# How long must a wire be to pass for endless?

To simulate a tiny transistor, you have to attach wires that carry electrons away for good. A computer can store only a finite piece of wire, so the usual recipe adds a small artificial loss, called $\eta$. A simple test shows what the wire's length and the loss each do: place one electron on the end site of a model wire, a row of identical sites with no device attached, and calculate the chance of finding it there again later.

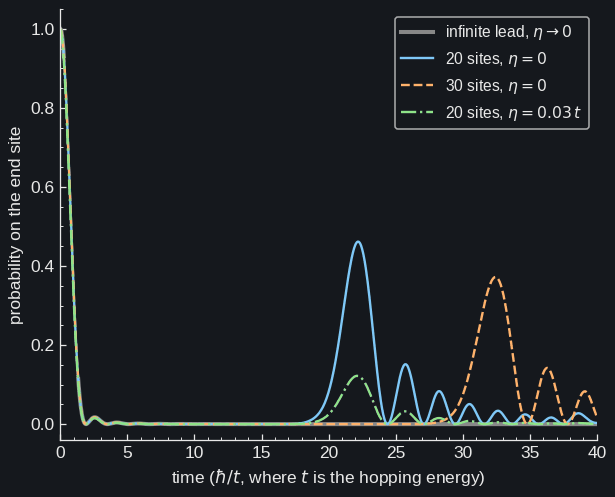

## Listening for the echo

At first, all the lossless curves fall together. The electron leaves, and the end site has no way of knowing how long the wire is. That information arrives only when the wave has run to the far end and come back.

The tall solid blue and dashed orange peaks are those returns. The orange wire has ten more sites, which adds twenty steps to the round trip. Divide twenty by the delay between the two peaks and you get about two sites per unit of time. This is the top speed in such a chain, $2t/\hbar$ sites per second, where $t$ is the energy that sets how readily the electron hops to a neighbour.

So a longer wire postpones the echo. It also lowers the peak, although nothing is lost on the way: the slower parts of the wave fall further behind on a longer trip, and the return is more spread out. Until the echo begins, the short wire does the job of the endless one, drawn in grey.

## Turning up the loss

The loss works differently. It multiplies the probability by $e^{-2\eta T/\hbar}$ after a time $T$, wherever the electron is. For the green curve, $\eta=0.03\,t$. At the main echo, about 22 time units after the start, the factor is

$$e^{-2\times0.03\times22}\approx0.27.$$

Multiply the height of the blue peak by this number and you land on the green one. The echo arrives on schedule, only fainter.

The two settings therefore work as a team, because a longer wire gives the loss more time to act. Suppose the 30-site wire had the same $\eta$. Its echo comes at about 32 units, where the factor is 0.15. Apply that to the orange peak and about 0.05 remains, less than half the height of the green one.

How should you choose the settings? To cut the echo to 1% of its lossless height, the exponent $2\eta T/\hbar$ must reach about 4.6. There are two ways to get there:

- **Keep 20 sites and raise the loss** to about $0.10\,t$.
- **Keep the loss at $0.03\,t$ and lengthen the wire** to about 75 sites, so that the echo takes about 77 time units.

The first is cheaper, but it has a price in energy. Loss turns each sharp energy level into a peak of full width $2\eta$, so the first choice blurs the spectrum over $0.20\,t$, the second over only $0.06\,t$. A sensible order is to let the finest energy detail you need set $\eta$, and then to add sites until the echo is negligible.

The same reasoning explains why the mathematics insists on making the wire infinite *before* removing the loss. Take the loss away from a 20-site wire and the green curve climbs back to the blue one, echo and all. Make the wire endless first, and there is no echo left for the loss to hide.

For a perfectly regular wire, you can even skip the long row of sites. Cut the end site off an endless wire and what remains is the same endless wire. If $g$ describes the response of the end site at energy $E$, measured from the middle of the band, that sameness requires

$$g=\frac{1}{E-t^2g}.$$

This is a quadratic equation. Of its two solutions, keep the one whose waves travel outward, and a single number at each energy replaces infinitely many sites.